# Hardy's paradox and its maximal probability

## Three zeros and a fourth probability

**Lecturer:** A source sends one qubit to Alice and one to Bob. Each chooses between two measurements, called $U$ and $D$, and each measurement has the outcomes 0 and 1. We write $P(D_A=1,U_B=0)$ for the probability that Alice gets 1 and Bob gets 0, given that she chooses $D$ and he chooses $U$, and likewise for the other cases. Every pair is taken to give an outcome on both sides. Four probabilities enter the argument, one from each combination of settings:

$$
\begin{aligned}
P_1&=P(U_A=1,\,U_B=1), & P_2&=P(D_A=1,\,U_B=0),\\
P_3&=P(U_A=0,\,D_B=1), & P_4&=P(D_A=1,\,D_B=1).
\end{aligned}
$$

Hardy's conditions are

$$P_1=P_2=P_3=0. \tag{1}$$

We shall show that in a local model they force $P_4=0$, that quantum mechanics can satisfy them with $P_4>0$, and how large $P_4$ can then be.

**Student:** Those are four different experiments, done on different pairs. Why should three of them say anything about the fourth?

**Lecturer:** Suppose first that each pair carries fixed answers to all four possible measurements, and that neither the answers nor their distribution depend on the settings chosen. Take a pair whose answers include $D_A=1$ and $D_B=1$. Because $P_2=0$, the answer $D_A=1$ is accompanied by $U_B=1$. Because $P_3=0$, the answer $D_B=1$ is accompanied by $U_A=1$. The pair therefore has $U_A=U_B=1$, and $P_1=0$ says that such pairs have probability zero. Hence $P_4=0$.

**Student:** You assumed fixed answers. I can give up determinism, keep locality, and your argument is gone.

**Lecturer:** Then let the outcomes be random. Describe each pair by a variable $\lambda$, and define a *local model* by two premises.

1. **Setting independence.** The probability distribution $\mu$ of $\lambda$ is the same for all four combinations of settings.
2. **Factorisation.** For given $\lambda$, the joint probability of the two outcomes is a product of two factors. Alice's factor depends on her setting, her outcome and $\lambda$, and Bob's on his setting, his outcome and $\lambda$.

Let $p_A(\lambda)$ and $q_A(\lambda)$ be Alice's probabilities of outcome 1 when she measures $U$ and $D$ respectively, and define $p_B$ and $q_B$ for Bob in the same way. All four lie between 0 and 1, and the premises give

$$
\begin{aligned}
P_1&=\int p_Ap_B\,d\mu, & P_2&=\int q_A(1-p_B)\,d\mu,\\
P_3&=\int (1-p_A)q_B\,d\mu, & P_4&=\int q_Aq_B\,d\mu .
\end{aligned}
$$

Now multiply the identity $1=p_Ap_B+(1-p_B)+(1-p_A)p_B$ by $q_Aq_B$:

$$q_Aq_B=q_Aq_B\,p_Ap_B+q_Aq_B(1-p_B)+q_Aq_B(1-p_A)p_B .$$

Dropping a factor between 0 and 1 cannot decrease a non-negative product. Drop $q_Aq_B$ from the first term, $q_B$ from the second and $q_Ap_B$ from the third:

$$q_Aq_B\le p_Ap_B+q_A(1-p_B)+(1-p_A)q_B .$$

Integration with the common distribution $\mu$ yields

$$P_4\le P_1+P_2+P_3. \tag{2}$$

Under conditions (1) the right side vanishes, so $P_4=0$ in every local model, deterministic or not.

## The quantum construction

**Student:** Inequality (2) looks like plain probability theory. I want to see a state and measurements that break it.

**Lecturer:** The quantum premises are these. The pair is in a pure state of two qubits. Each measurement is a projection onto an orthonormal basis of one qubit, and probabilities follow the Born rule. We take

$$|\psi\rangle=\alpha|00\rangle-\beta|11\rangle,\qquad \alpha>0,\quad \beta>0,\quad \alpha^2+\beta^2=1, \tag{3}$$

with Alice's qubit written first.

**Student:** That is a special family, with real amplitudes and a convenient sign. A maximum found within it might be beaten by another pure state.

**Lecturer:** By the Schmidt decomposition, every pure state of two qubits takes the form $\alpha|00\rangle+\beta|11\rangle$ with $\alpha,\beta\ge0$ in suitable local bases. Reversing the sign of Bob's basis vector $|1\rangle$ produces the minus sign. Since we shall vary the measurements freely, the choice of local bases costs nothing. The states left out of (3) have $\alpha=0$ or $\beta=0$. They are product states, whose joint probabilities factorise, so they have a local model with a single value of $\lambda$ and obey (2).

Write a one-qubit vector as $x=(x_0,x_1)$, meaning $x_0|0\rangle+x_1|1\rangle$. If Alice's outcome belongs to the unit vector $x$ and Bob's to the unit vector $y$, the joint probability is the squared modulus of

$$\langle x,y|\psi\rangle=\alpha\,x_0^*y_0^*-\beta\,x_1^*y_1^*. \tag{4}$$

On each side let $u$ be the vector for $U=1$, let $v$ be the orthogonal vector for $U=0$, and let $d$ be the vector for $D=1$.

**Student:** And now you will produce four cleverly chosen vectors and ask me to check them.

**Lecturer:** We choose one, and conditions (1) determine the rest. Up to an overall phase, Alice's most general $u_A$ is $(\cos\theta,\,e^{i\varphi}\sin\theta)$ with $0\le\theta\le\pi/2$. Redefine her basis vector $|1\rangle$ by the factor $e^{i\varphi}$ and Bob's by $e^{-i\varphi}$. The product $|11\rangle$ is unchanged, so the state keeps the form (3), while $u_A$ becomes real. With $c=\cos\theta$ and $s=\sin\theta$,

$$u_A=(c,\,s),\qquad v_A=(s,\,-c).$$

By (4), the condition $P_1=0$ says that the components of $u_B$ obey $\alpha c\,y_0^*-\beta s\,y_1^*=0$. This is one nontrivial linear equation for two components, so it fixes the vector up to a factor. Orthogonality then fixes $v_B$:

$$u_B\propto(\beta s,\ \alpha c),\qquad v_B\propto(\alpha c,\ -\beta s).$$

The condition $P_2=0$ is $\langle d_A,v_B|\psi\rangle=0$, or $\alpha^2c\,x_0^*+\beta^2s\,x_1^*=0$ for the components of $d_A$. The condition $P_3=0$ is $\langle v_A,d_B|\psi\rangle=0$, or $\alpha s\,y_0^*+\beta c\,y_1^*=0$ for the components of $d_B$. Their solutions are

$$d_A\propto(\beta^2s,\ -\alpha^2c),\qquad d_B\propto(\beta c,\ -\alpha s). \tag{5}$$

None of these vectors is zero, because $\alpha$ and $\beta$ are positive and $c$ and $s$ do not vanish together.

**Student:** Then the three conditions have fixed every vector in terms of $\theta$, and you have no freedom left to adjust the fourth probability.

**Lecturer:** So we compute it. Inserting the unnormalised vectors (5) into (4) gives

$$\alpha(\beta^2s)(\beta c)-\beta(\alpha^2c)(\alpha s)=\alpha\beta\,(\beta^2-\alpha^2)\,sc .$$

Square this and divide by the squared norms of the two vectors:

$$P_4(\theta)=\frac{\alpha^2\beta^2(\alpha^2-\beta^2)^2\,s^2c^2}{(\beta^4s^2+\alpha^4c^2)(\beta^2c^2+\alpha^2s^2)}. \tag{6}$$

For $\alpha\ne\beta$ and $0<\theta<\pi/2$ this is positive, although $P_1$, $P_2$ and $P_3$ vanish. No local model reproduces these four probabilities. That contradiction is Hardy's paradox.

## The best measurements for a given state

**Student:** Equation (6) still depends on $\theta$. If you now make Alice's and Bob's measurements equal for simplicity, I will not believe that you have found the maximum.

**Lecturer:** We keep $\theta$ free. Multiply out the denominator of (6) and complete the square:

$$
\begin{aligned}
&(\beta^4s^2+\alpha^4c^2)(\beta^2c^2+\alpha^2s^2)\\
&\qquad=(\alpha^6+\beta^6)s^2c^2+\alpha^2\beta^2(\beta^2s^4+\alpha^2c^4)\\
&\qquad=(\alpha^3+\beta^3)^2s^2c^2+\alpha^2\beta^2(\beta s^2-\alpha c^2)^2 .
\end{aligned}
$$

In the last line the cross terms $+2\alpha^3\beta^3s^2c^2$ and $-2\alpha^3\beta^3s^2c^2$ cancel. At $\theta=0$ and $\theta=\pi/2$ the probability is zero. Between these ends we may divide numerator and denominator by $s^2c^2$:

$$P_4(\theta)=\frac{\alpha^2\beta^2(\alpha^2-\beta^2)^2}{(\alpha^3+\beta^3)^2+\alpha^2\beta^2(\beta\tan\theta-\alpha\cot\theta)^2}.$$

The angle now appears in a single non-negative term of the denominator. The probability is greatest when that term vanishes, at $\tan^2\theta=\alpha/\beta$. There $c:s=\sqrt\beta:\sqrt\alpha$, and substitution shows that the two parties' vectors coincide:

$$u_A=u_B=u=\frac{(\sqrt\beta,\ \sqrt\alpha)}{\sqrt{\alpha+\beta}},\qquad d_A=d_B=d=\frac{(\beta^{3/2},\ -\alpha^{3/2})}{\sqrt{\alpha^3+\beta^3}}. \tag{7}$$

The equality of the measurements is thus a result of the optimisation. To simplify the probability, use $\alpha^2-\beta^2=(\alpha+\beta)(\alpha-\beta)$ and

$$\alpha^3+\beta^3=(\alpha+\beta)(\alpha^2-\alpha\beta+\beta^2)=(\alpha+\beta)(1-\alpha\beta),$$

where the last step uses normalisation. The factor $\alpha+\beta$ cancels, and the greatest $P_4$ for the state (3), which we call the Hardy probability, is

$$P_{\mathrm H}=\left[\frac{\alpha\beta\,(\alpha-\beta)}{1-\alpha\beta}\right]^2. \tag{8}$$

## Which step of the local argument fails

**Student:** Something bothers me. In quantum mechanics $P_2=0$ still means that $D_A=1$ implies $U_B=1$, and $P_3=0$ still means that $D_B=1$ implies $U_A=1$. Why can't I run your first argument inside quantum mechanics and make the theory contradict itself?

**Lecturer:** Each implication is true for its own combination of settings. When Alice finds $d$, Bob's conditional state is proportional to

$$\alpha\beta^{3/2}|0\rangle+\beta\alpha^{3/2}|1\rangle=\alpha\beta\left(\sqrt\beta\,|0\rangle+\sqrt\alpha\,|1\rangle\right),$$

which is $u$ up to normalisation. If he measures $U$, he gets 1 with certainty, and the same holds with the parties exchanged. But in a run counted by $P_4$ both measure $D$, and neither measures $U$. To combine the implications, you must assign values of $U$ to that run, independently of the distant setting. The local premises allowed that. The quantum premises assign probabilities to the outcomes of the measurements performed.

**Student:** Then let each party measure $U$ and $D$ together, in a common eigenbasis.

**Lecturer:** From (7), the overlap of the two vectors is

$$\langle u|d\rangle=\frac{\beta^2-\alpha^2}{\sqrt{(\alpha+\beta)(\alpha^3+\beta^3)}},\qquad |\langle u|d\rangle|^2=\frac{1-2\alpha\beta}{1-\alpha\beta}. \tag{9}$$

Here we used $(\alpha-\beta)^2=1-2\alpha\beta$. For $\alpha\ne\beta$ the squared overlap lies strictly between 0 and 1, so $u$ and $d$ are neither orthogonal nor parallel. The two measurements therefore have no common eigenbasis.

**Student:** If no local model works, can Bob send Alice a message by his choice of setting?

**Lecturer:** Sum the joint probability over Bob's two outcomes. His two projectors add up to the identity in either basis, so the probability that Alice finds the unit vector $x$ is

$$\langle\psi|\big(|x\rangle\langle x|\otimes\mathbb 1\big)|\psi\rangle=\alpha^2|x_0|^2+\beta^2|x_1|^2 .$$

Bob's setting does not appear in it, so Alice's statistics carry no information about his choice.

## The best state

**Student:** I would expect the best state to be the maximally entangled one. Yet (8) vanishes at $\alpha=\beta$. Isn't that a sign of a mistake?

**Lecturer:** Put $\alpha=\beta$ into (5). Then $d_A\propto(s,-c)$, which is $v_A$, and $d_B\propto(c,-s)$, which is $v_B$. Conditions (1) have forced $D$ to be the measurement $U$ with its outcomes exchanged. The event $D_A=1$ is then the event $U_A=0$, and so $P_4=P_3=0$ for every $\theta$. The paradox needs two different measurements on each side, and for the maximally entangled state the three zeros exclude that.

To find the best state, measure the entanglement by the concurrence. For a normalised pure state $\sum_{ij}m_{ij}|ij\rangle$ it is defined as $C=2|\det m|$, which for (3) is $C=2\alpha\beta$. It runs from 0 for a product state to 1 at $\alpha=\beta$. With $\alpha\beta=C/2$ and $(\alpha-\beta)^2=1-C$, equation (8) becomes

$$P_{\mathrm H}(C)=\frac{C^2(1-C)}{(2-C)^2}. \tag{10}$$

This vanishes at both ends and is positive between them. Every pure two-qubit state that is entangled, but not maximally, therefore shows the paradox. The quotient rule gives

$$\frac{dP_{\mathrm H}}{dC}=\frac{(2C-3C^2)(2-C)+2C^2(1-C)}{(2-C)^3}=\frac{C\,(C^2-6C+4)}{(2-C)^3}.$$

The quadratic factor has the roots $3\pm\sqrt5$. The larger exceeds 1, and the smaller lies between 0 and 1.

**Student:** A stationary point need not be the maximum.

**Lecturer:** For $0<C<1$ the factor $C/(2-C)^3$ is positive. The quadratic is positive below its smaller root and negative between its roots. So $P_{\mathrm H}$ rises up to

$$C_*=3-\sqrt5$$

and falls from there to $C=1$, which makes this point the global maximum on the interval.

To evaluate it, put $g=(\sqrt5-1)/2$, which satisfies $g^2=1-g$. Multiplying repeatedly by $g$ and reducing gives $g^3=2g-1$, $g^4=2-3g$ and $g^5=5g-3$. Then $C_*=2g^2$, $2-C_*=2g$ and $1-C_*=g^3$, and (10) yields

$$P_{\max}=\frac{4g^4\,g^3}{4g^2}=g^5=\frac{5\sqrt5-11}{2}. \tag{11}$$

In decimals, $P_{\max}$ = 0.09017 at $C_*$ = 0.7639. This is the maximum of $P_4$ under conditions (1), over all pure states of two qubits and all projective measurements in orthonormal one-qubit bases.

The plot below shows the Hardy probability (10) against the concurrence, with the best measurements (7) taken for each state. The curve rises from zero for a product state, slowly at first, and reaches $P_{\max}$ = 0.09017 at $C_*$ = 0.7639. It then falls steeply and returns to zero at $C=1$, so the maximally entangled state shows no Hardy paradox.

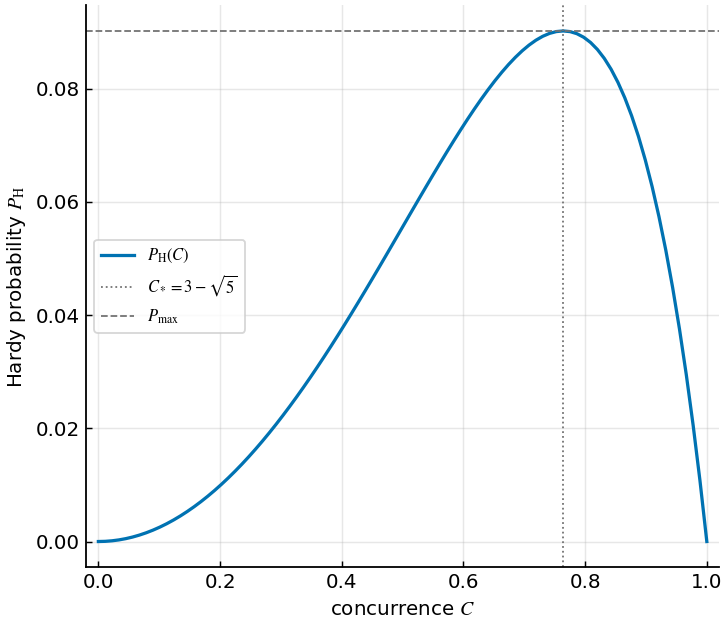

## When the zeros are not zero

**Student:** The paradox rests on three probabilities being zero. Add a little noise and none of them is. What is left?

**Lecturer:** Inequality (2) is left, because its derivation did not use (1). Define the excess

$$\Delta=P_4-P_1-P_2-P_3 .$$

Every local model has $\Delta\le0$. As a noise model, mix the optimal state with the maximally mixed state,

$$\rho=w\,|\psi\rangle\langle\psi|+(1-w)\,\frac{\mathbb 1}{4},\qquad 0\le w\le1,$$

and keep the measurements (7). Each joint outcome corresponds to a projector of trace 1, to which the maximally mixed state gives probability $1/4$. Therefore

$$P_1=P_2=P_3=\frac{1-w}{4},\qquad P_4=wP_{\max}+\frac{1-w}{4}, \tag{12}$$

and the excess is

$$\Delta=wP_{\max}-\frac{1-w}{2}. \tag{13}$$

It is positive when $w$ exceeds

$$w_{\mathrm c}=\frac{1}{1+2P_{\max}}=\frac{1}{5\sqrt5-10},$$

which equals 0.847. Above this weight, the four probabilities of the noisy state still exclude every local model.

## A numerical illustration with polarisation pairs

**Student:** Suppose I have photon pairs from down-conversion in BBO, beta barium borate. What state do I prepare, where do I set the analysers, and what should I count?

**Lecturer:** Take a model of such a source. Identify $|0\rangle$ with horizontal polarisation $|H\rangle$ and $|1\rangle$ with vertical polarisation $|V\rangle$. Assume that the source emits $\alpha|HH\rangle-\beta|VV\rangle$ with an adjustable ratio of amplitudes, mixed with noise as in $\rho$, with an assumed weight $w$ = 0.98. Assume also that each photon meets an ideal two-port polarisation analyser and is detected. The numbers that follow belong to this model.

Choose $\alpha>\beta$. From $(\alpha\pm\beta)^2=1\pm C_*$ the optimal amplitudes are

$$\alpha=\frac{\sqrt{1+C_*}+\sqrt{1-C_*}}{2},\qquad \beta=\frac{\sqrt{1+C_*}-\sqrt{1-C_*}}{2}.$$

This gives $\alpha$ = 0.9070 and $\beta$ = 0.4211, so the pure part of the state contains $HH$ and $VV$ with probabilities in the ratio 4.64 to 1.

Linear polarisation at an angle $\vartheta$, counted on each side from that side's $H$ axis towards its $V$ axis, is the vector $(\cos\vartheta,\sin\vartheta)$. By (7), outcome 1 of the two measurements belongs to the angles

$$\vartheta_U=\arctan\left[(\alpha/\beta)^{1/2}\right],\qquad \vartheta_D=-\arctan\left[(\alpha/\beta)^{3/2}\right].$$

These are $\vartheta_U$ = 55.7° and $\vartheta_D$ = -72.4°. The outcome $U=0$ is the perpendicular port, at -34.3°. With $N$ = 50000 pairs for each combination of settings, the expected counts are $N$ times the probabilities (12):

| Event | Alice's port | Bob's port | Pure state | With noise | Expected count |
|---|---|---|---|---|---|
| $U_A=1,\ U_B=1$ | 55.7° | 55.7° | 0 | 0.0050 | 250 |
| $D_A=1,\ U_B=0$ | -72.4° | -34.3° | 0 | 0.0050 | 250 |
| $U_A=0,\ D_B=1$ | -34.3° | -72.4° | 0 | 0.0050 | 250 |
| $D_A=1,\ D_B=1$ | -72.4° | -72.4° | 0.0902 | 0.0934 | 4668 |

**Student:** So by (2), a local model that reproduces the first three rows allows an expected count of at most 750 in the last.

**Lecturer:** Yes, and the quantum prediction for that row is 4668. The difference of 3918 counts is $N\Delta$, with $\Delta$ = 0.0784 from (13). Since $\Delta$ is positive, no model with setting independence and factorisation reproduces all four rows.